# Cooper-pair pumping as a Berry phase and the error of the sluice

## Premises and conventions

A Cooper-pair sluice is a superconducting island joined to a left and a right superconducting lead by two tunable Josephson couplings, the valves.

**P1. Circuit.** There are no quasiparticles and no dissipation. The island has phase $\theta$ and excess pair number $n=-i\,\partial/\partial\theta$, so that $e^{i\theta}|n\rangle=|n+1\rangle$. The left lead is held at the constant phase $\varphi$ and the right lead at phase zero. The Hamiltonian is

$$H=E_C(n-n_g)^2-J_L\cos(\theta-\varphi)-J_R\cos\theta .\tag{1}$$

Here $E_C=(2e)^2/2C$, $C$ is the total island capacitance, $n_g$ is the gate charge in pairs, and $e>0$. The transferred charge is counted as $2e$ times the number of pairs moved from left to right.

**P2. Valves.** Each valve is a SQUID of two equal junctions of coupling energy $J_0$, without loop inductance. A flux $\Phi$ shifts their phase differences by $\pm\pi\Phi/\Phi_0$, with $\Phi_0=h/2e$, and leaves $\varphi$ unchanged. The two cosines add to one of amplitude $J=2J_0\cos(\pi\Phi/\Phi_0)$. This is tuned between $J_{\min}>0$ and $J_{\max}$, and $r=J_{\min}/J_{\max}<1$.

**P3. Cycle.** The controls go through four legs in a period $T=1/f$. The gate offset $\delta$ obeys $|\delta|<1/2$.

| Leg | $n_g$ | $J_L$ | $J_R$ |
|---|---|---|---|
| 1 | $\delta\to1-\delta$ | $J_{\max}$ | $J_{\min}$ |
| 2 | $1-\delta$ | $J_{\max}\to J_{\min}$ | $J_{\min}\to J_{\max}$ |
| 3 | $1-\delta\to\delta$ | $J_{\min}$ | $J_{\max}$ |
| 4 | $\delta$ | $J_{\min}\to J_{\max}$ | $J_{\max}\to J_{\min}$ |

On legs 2 and 4 the sum $J_L+J_R$ is constant.

**P4. Slow driving.** Each leg is smooth and starts and ends with zero velocity. The system starts in the instantaneous ground state $|g\rangle$, of energy $E_g$. Results are asymptotic for large $T$ at fixed shape of the cycle.

## Statement

**A. Pumped charge and Berry phase.** The charge transferred in one cycle is $Q=Q_d+Q_p+O(1/T)$, with

$$Q_d=\frac{2e}{\hbar}\int_0^T\frac{\partial E_g}{\partial\varphi}\,dt,\qquad Q_p=-2e\,\frac{\partial\gamma}{\partial\varphi},\qquad \gamma=i\int_0^T\langle g|\dot g\rangle\,dt .\tag{2}$$

The dynamic charge $Q_d$ is carried by the ground-state supercurrent. The pumped charge $Q_p$ is fixed by the Berry phase $\gamma$ and changes sign when the cycle is reversed.

**B. Sluice with a full gate swing.** For $\delta=0$ and any ratio $J_{\max}/E_C$,

$$\frac{Q_p}{2e}=\frac{1-r^2}{1+2r\cos\varphi+r^2}=1-2\,\frac{J_{\min}}{J_{\max}}\cos\varphi+O(r^2).\tag{3}$$

**C. Sluice with a gate offset.** For $J_{\max}\ll E_C(1-2|\delta|)$,

$$\frac{Q_p}{2e}=\frac{1-r^2}{1+2r\cos\varphi+r^2}-\lambda\cos\varphi+O\!\left(\frac{J_{\max}^4}{E_C^4}\right),\qquad \lambda=\frac{4\delta}{(1-4\delta^2)^2}\,\frac{J_{\max}^2-J_{\min}^2}{E_C^2}.\tag{4}$$

Thus (3) is also the limit $J_{\max}/E_C\to0$ at any fixed offset.

## Proof of A

### Step 1. The ground state is nondegenerate

Combine the two couplings into one complex amplitude,

$$K=J_R+J_Le^{i\varphi}=|K|e^{i\chi},\qquad |K|^2=J_L^2+J_R^2+2J_LJ_R\cos\varphi .$$

The Josephson terms in (1) equal $-\mathrm{Re}(Ke^{-i\theta})=-|K|\cos(\theta-\chi)$. Since $n$ generates translations of $\theta$,

$$H=e^{-in\chi}H_0\,e^{in\chi},\qquad H_0=E_C(n-n_g)^2-|K|\cos\theta .\tag{5}$$

In the charge basis $H_0$ is real and tridiagonal, with off-diagonal elements $-|K|/2$, and its spectrum is discrete. For $|K|>0$ the Perron–Frobenius theorem gives a nondegenerate ground state $|u\rangle$ with positive components.

On legs 1 and 3, $|K|\ge J_{\max}-J_{\min}>0$. On legs 2 and 4, $K$ passes through zero if $\varphi=\pi$, but there $n_g$ is not a half-integer, so a single charge state is lowest. The gap is therefore open throughout the cycle, and the adiabatic theorem applies.

### Step 2. The current operator

The Heisenberg equation for the island charge is

$$\dot n=\frac{i}{\hbar}[H,n]=-\frac1\hbar\frac{\partial H}{\partial\theta}=\frac{J_L}{\hbar}\sin(\varphi-\theta)-\frac{J_R}{\hbar}\sin\theta .$$

The first term is the inflow through the left valve and the second the outflow through the right one. The left current is therefore

$$\hat I=\frac{2e}{\hbar}J_L\sin(\varphi-\theta)=\frac{2e}{\hbar}\frac{\partial H}{\partial\varphi},\qquad Q=\int_0^T\langle\hat I\rangle\,dt .\tag{6}$$

In the adiabatic limit $\langle n\rangle$ returns to its initial value after a cycle, so the same charge passes the right valve.

### Step 3. The state to first order

Choose $|g\rangle$ normalised, smooth in $\varphi$ and periodic in $t$. Write the state as $e^{i\xi}(|g\rangle+|w\rangle)$, where $\langle g|w\rangle=0$ and $|w\rangle$ is of order $1/T$. Each time derivative of $|g\rangle$ or $|w\rangle$ brings a factor $1/T$.

The component of the Schrödinger equation along $|g\rangle$ gives $\hbar\dot\xi=-E_g+i\hbar\langle g|\dot g\rangle$ to first order. The second term integrates to $\hbar\gamma$. The component along an excited eigenstate $|v_k\rangle$ of energy $E_k$ gives $i\hbar\langle v_k|\dot g\rangle=(E_k-E_g)\langle v_k|w\rangle$, so

$$|w\rangle=i\hbar\sum_k\frac{\langle v_k|\dot g\rangle}{E_k-E_g}\,|v_k\rangle+O(T^{-2}).\tag{7}$$

By P4 the first-order term vanishes at the ends of each leg, so it matches the initial condition and is continuous.

### Step 4. The mean current

Differentiate $H|g\rangle=E_g|g\rangle$ with respect to $\varphi$ and project on $|g\rangle$ and $|v_k\rangle$:

$$\langle g|\partial_\varphi H|g\rangle=\partial_\varphi E_g,\qquad \langle g|\partial_\varphi H|v_k\rangle=(E_g-E_k)\langle\partial_\varphi g|v_k\rangle .$$

In the cross term of $\langle\partial_\varphi H\rangle$ the energy denominators of (7) then cancel:

$$2\,\mathrm{Re}\,\langle g|\partial_\varphi H|w\rangle=2\hbar\,\mathrm{Im}\sum_k\langle\partial_\varphi g|v_k\rangle\langle v_k|\dot g\rangle .$$

Normalisation makes $\langle\partial_\varphi g|g\rangle$ and $\langle g|\dot g\rangle$ imaginary. Their product is real and can be added to the sum without changing its imaginary part. Completeness now gives

$$\langle\hat I\rangle=\frac{2e}{\hbar}\,\partial_\varphi E_g+4e\,\mathrm{Im}\,\langle\partial_\varphi g|\dot g\rangle+O(T^{-2}).\tag{8}$$

### Step 5. Integration over the cycle

Differentiate $\gamma$ and integrate the term $\langle g|\partial_\varphi\dot g\rangle$ by parts in $t$. The boundary term vanishes by periodicity, leaving

$$\partial_\varphi\gamma=i\int_0^T\big(\langle\partial_\varphi g|\dot g\rangle-\langle\dot g|\partial_\varphi g\rangle\big)\,dt=-2\int_0^T\mathrm{Im}\,\langle\partial_\varphi g|\dot g\rangle\,dt .$$

Comparison with the time integral of (8) proves (2). Another smooth periodic choice of the phase of $|g\rangle$ shifts $\gamma$ by a constant multiple of $2\pi$ and leaves $Q_p$ unchanged.

Reversing the cycle, $t\to T-t$, changes the sign of $\gamma$ and preserves $Q_d$. Half the difference of the charges transferred in the two directions is therefore $Q_p$, up to $O(1/T)$.

## Proof of B

### Step 6. The Berry phase as a line integral

Take $-\pi<\varphi<\pi$. Then $K\ne0$, and $\chi$ lies between $0$ and $\varphi$ and is single-valued. The results for $Q_p$ extend to $\varphi=\pm\pi$ by continuity, because the gap stays open.

By (5), $|g\rangle=e^{-in\chi}|u\rangle$. The vector $|u\rangle$ is real and normalised, so $\langle u|\dot u\rangle=0$ and

$$\gamma=\oint\nu\,d\chi,\qquad \nu(n_g,|K|)=\langle u|n|u\rangle .\tag{9}$$

The reflection $n\to-n$ maps $H_0$ at $n_g$ onto $H_0$ at $-n_g$. The reflection $n\to1-n$ maps it onto $H_0$ at $1-n_g$. Since the ground state is unique, at fixed $|K|$

$$\nu(-n_g)=-\nu(n_g),\qquad \nu(1-n_g)=1-\nu(n_g).$$

On legs 1 and 3 the angle $\chi$ is constant, so they contribute nothing to (9). Leg 4 retraces the values of $K$ of leg 2, with $\nu(\delta)$ in place of $1-\nu(\delta)$. Hence

$$\gamma=\int_{\text{leg 2}}\big[1-2\nu(\delta,|K|)\big]\,d\chi .\tag{10}$$

### Step 7. Evaluation for a full swing

For $\delta=0$ the first reflection gives $\nu=0$, and $\gamma$ is the change of $\chi$ along leg 2. Define

$$a=\arg(1+re^{i\varphi})=\arctan\frac{r\sin\varphi}{1+r\cos\varphi}.$$

Leg 2 starts at $K=J_{\max}e^{i\varphi}(1+re^{-i\varphi})$, where $\chi=\varphi-a$. It ends at $K=J_{\max}(1+re^{i\varphi})$, where $\chi=a$. Therefore $\gamma=2a-\varphi$, and (2) gives

$$\frac{Q_p}{2e}=1-2\,\partial_\varphi a=1-\frac{2r(\cos\varphi+r)}{1+2r\cos\varphi+r^2}=\frac{1-r^2}{1+2r\cos\varphi+r^2}.$$

Expanding $a=\mathrm{Im}\ln(1+re^{i\varphi})$ for $r<1$ and differentiating term by term yields

$$\frac{Q_p}{2e}=1+2\sum_{k=1}^\infty(-r)^k\cos k\varphi .\tag{11}$$

The term $k=1$ is the sluice error $-2r\cos\varphi$, which proves (3). The remaining terms are bounded in sum by the geometric series $2r^2/(1-r)$. Each cosine averages to zero, so the mean of $Q_p$ over the bias phase is $2e$.

The plot below compares the closed form (3) with its first-order form $1-2r\cos\varphi$ over one period of the bias phase, for $\delta=0$ and two values of $r$. For $r$ = 0.03 the two differ by at most 0.0019 and are practically indistinguishable. For $r=1/4$ the higher harmonics raise and sharpen the maximum at $\varphi=\pi$ and flatten the minimum at $\varphi=0$, while the mean stays at one pair per cycle.

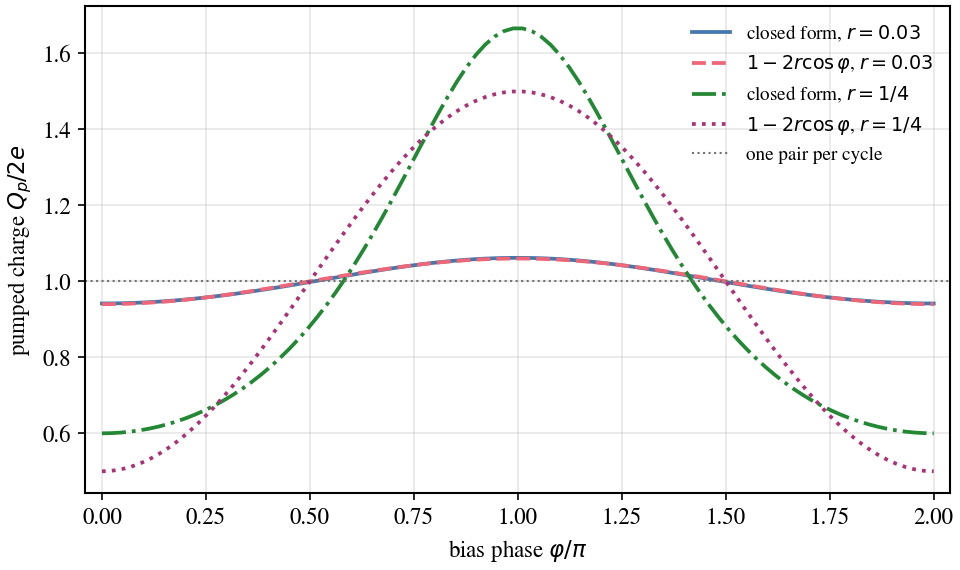

## Proof of C

### Step 8. The island charge at the offset

At $n_g=\delta$ the charge states $n=\pm1$ lie above $n=0$ by $E_C(1\mp2\delta)$. First-order perturbation theory gives them the amplitudes $|K|/[2E_C(1\mp2\delta)]$, so

$$\nu=\frac{|K|^2}{4E_C^2}\left[\frac1{(1-2\delta)^2}-\frac1{(1+2\delta)^2}\right]=\frac{2\delta}{(1-4\delta^2)^2}\frac{|K|^2}{E_C^2}.\tag{12}$$

The next term is of fourth order, because the transformation $|n\rangle\to(-1)^n|n\rangle$ reverses the sign of the coupling and preserves $\nu$.

### Step 9. The correction to the Berry phase

Parametrise leg 2 by $0\le s\le1$, with $J_L=J_{\max}-s(J_{\max}-J_{\min})$ and $J_R=J_{\min}+s(J_{\max}-J_{\min})$. Then

$$d\chi=\frac{\sin\varphi\,(J_R\,dJ_L-J_L\,dJ_R)}{|K|^2}=-\frac{(J_{\max}^2-J_{\min}^2)\sin\varphi}{|K|^2}\,ds .$$

In the product $\nu\,d\chi$ the factor $|K|^2$ cancels, and (10) becomes

$$\gamma=2a-\varphi+\lambda\sin\varphi+O(J_{\max}^4/E_C^4).$$

Applying (2) proves (4). The offset changes the coefficient of $-\cos\varphi$ from $2r$ to $2r+\lambda$. The form $Q_p=2e(1-2r\cos\varphi)$ thus gives the leading error when $r\ll1$ and $|\lambda|\ll2r$.

## Numerical illustration

Consider an aluminium sluice, modelled by P1–P4, with $r$ = 0.03 and $f$ = 10 MHz. Take the assumed parameters $E_C$ = 0.2 meV, $J_{\max}$ = 0.02 meV and $\delta$ = 0.1. Results that depend on them belong to the model.

To check the slow driving at the charge crossing, let leg 1 follow $n_g=\delta+(1-2\delta)\sin^2(2\pi ft)$ for a quarter period, and leg 3 its reverse. For $J_{\max}\ll E_C$, keep the states $n=0$ and $n=1$. Their detuning is $\varepsilon=E_C(2n_g-1)$, their splitting is $\Omega=\sqrt{\varepsilon^2+|K|^2}$, and their mixing angle $\beta$ obeys $\cot\beta=\varepsilon/|K|$. The admixture (7) has magnitude $\hbar|\dot\beta|/2\Omega=\hbar|K||\dot\varepsilon|/2\Omega^3$. With $|\dot\varepsilon|\le4\pi fE_C(1-2\delta)$ and $\Omega\ge|K|\ge J_{\max}-J_{\min}$, it is at most

$$\eta=\frac{hfE_C(1-2\delta)}{(J_{\max}-J_{\min})^2}.$$

Here $\eta$ = 0.0176, which is small compared with one.

One pair per cycle corresponds to the current $2ef$ = 3.204 pA. The error amplitude is $2r$ = 0.060, or 0.192 pA. The higher harmonics in (11) add at most 0.0019 to $Q_p/2e$. The offset coefficient is $\lambda$ = 0.00434, less than a tenth of $2r$.

| $\varphi$ | $1-2r\cos\varphi$ | $Q_p/2e$ from (3), closed form | $Q_p/2e$ from (4) | $fQ_p$ from (4), in pA |
|---|---|---|---|---|
| $0$ | 0.9400 | 0.9417 | 0.9374 | 3.004 |
| $\pi/2$ | 1.0000 | 0.9982 | 0.9982 | 3.199 |
| $\pi$ | 1.0600 | 1.0619 | 1.0662 | 3.416 |

By (5), $E_g$ is an even, $2\pi$-periodic function of $\varphi$, so $Q_d$ vanishes at $\varphi=0$ and $\varphi=\pi$. At these two phases the pumped current is the whole mean current in the adiabatic limit. It lies 6.3 % below $2ef$ at $\varphi=0$ and 6.6 % above it at $\varphi=\pi$.